Dipole-count noise in a 20 mV threshold adjustment

Problem

Dilute yttrium (Y) dipoles at the interface between a high-permittivity oxide and its interlayer are to lower the mean threshold voltage Vt by |ΔV| = 20 mV. The gate area is A = 1000 nm². In the model, each Y atom forms one dipole normal to the interface, oriented to lower Vt. Its charges ±e have an assumed separation d = 0.2 nm in a medium of assumed relative permittivity εr = 8. Let Vt shift by the gate-area average of the dipole potential step, omit edge fields, and take the dipole counts as the sole random quantities.

(a) Find the required mean areal density N and mean count per gate.

(b) Find the standard deviation σ of Vt for Poisson counts.

(c) Repeat for independent occupation, with equal probability f, of fixed sites of assumed density Ns = 5 × 10¹⁴ cm⁻².

(d) The same net shift is made by lowering Vt by V₁ = 100 mV with Y and raising it by V₂ = 80 mV with opposing dipoles of assumed equal moment. Find σ for independent Poisson counts.

(e) What gate area keeps σ ≤ 2 mV in cases (b) and (d)?

Solution

(a) Averaged over the gate, one dipole is a pair of sheets with charge densities ±e/A. By Gauss's law the field between them is e/(ε₀εrA). Multiplying by d gives the step per dipole, independent of its position:

v = K/A, with K = ed/(ε₀εr) = 0.452 V·nm².

Thus v = 0.452 mV. A gate with n dipoles shifts by −nv. Since ⟨n⟩ = NA, the mean shift has magnitude |ΔV| = vNA = KN, and

N = |ΔV|/K = 4.42 × 10¹² cm⁻², NA = 44.2.

(b) For the Poisson distribution P(n) = exp(−μ)μⁿ/n! with μ = NA, summation gives ⟨n⟩ = μ and ⟨n(n−1)⟩ = μ². Hence Var(n) = μ² + μ − μ² = NA, and

σ = v√(NA) = |ΔV|/√(NA) = 20 mV/√44.2 = 3.01 mV.

This is 15.0 % of the intended shift. Equivalently, σ² = v|ΔV| = K|ΔV|/A.

(c) Each of the NsA sites has an occupation x of 0 or 1, so ⟨x²⟩ = ⟨x⟩ = f and Var(x) = f(1−f). The same mean shift requires f = N/Ns = 0.00884. Variances of independent sites add:

Var(n) = NsA f(1−f) = NA(1−f).

Therefore

σ = |ΔV|√(1−f)/√(NA) = 2.99 mV,

which is 0.44 % below the Poisson value.

(d) With counts n₁ and n₂ the shift is −v(n₁ − n₂). The mean counts are V₁/v = 221 and V₂/v = 177. The means subtract, but the variances add, because the sign disappears on squaring and the covariance is zero:

σ² = v²(⟨n₁⟩ + ⟨n₂⟩) = v(V₁ + V₂).

So σ = √(0.452 mV × 180 mV) = 9.02 mV. At the same net shift, compensation multiplies σ by √[(V₁ + V₂)/(V₁ − V₂)] = 3.

(e) Put v = K/A and σ ≤ σmax = 2 mV. For Y alone,

A ≥ K|ΔV|/σmax² = 2260 nm².

For the opposing pair,

A ≥ K(V₁ + V₂)/σmax² = 2.04 × 10⁴ nm².

The model gate of 1000 nm² misses the limit in both cases, and compensation requires 9 times the area needed with Y alone.

Two parallel lines, a factor of 3 apart, show σ falling as 1/√A on logarithmic axes, the lower for Y alone and the upper for the opposing pair. Both are for Poisson counts at the same net shift |ΔV| = 20 mV, with K = 0.452 V·nm² and, for the pair, V₁ = 100 mV and V₂ = 80 mV. They cross the 2 mV limit at 2260 nm² and 2.04 × 10⁴ nm², respectively.

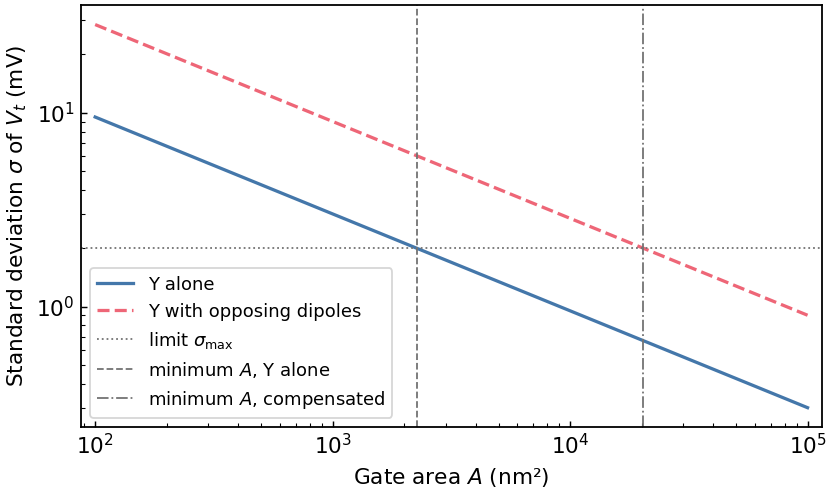

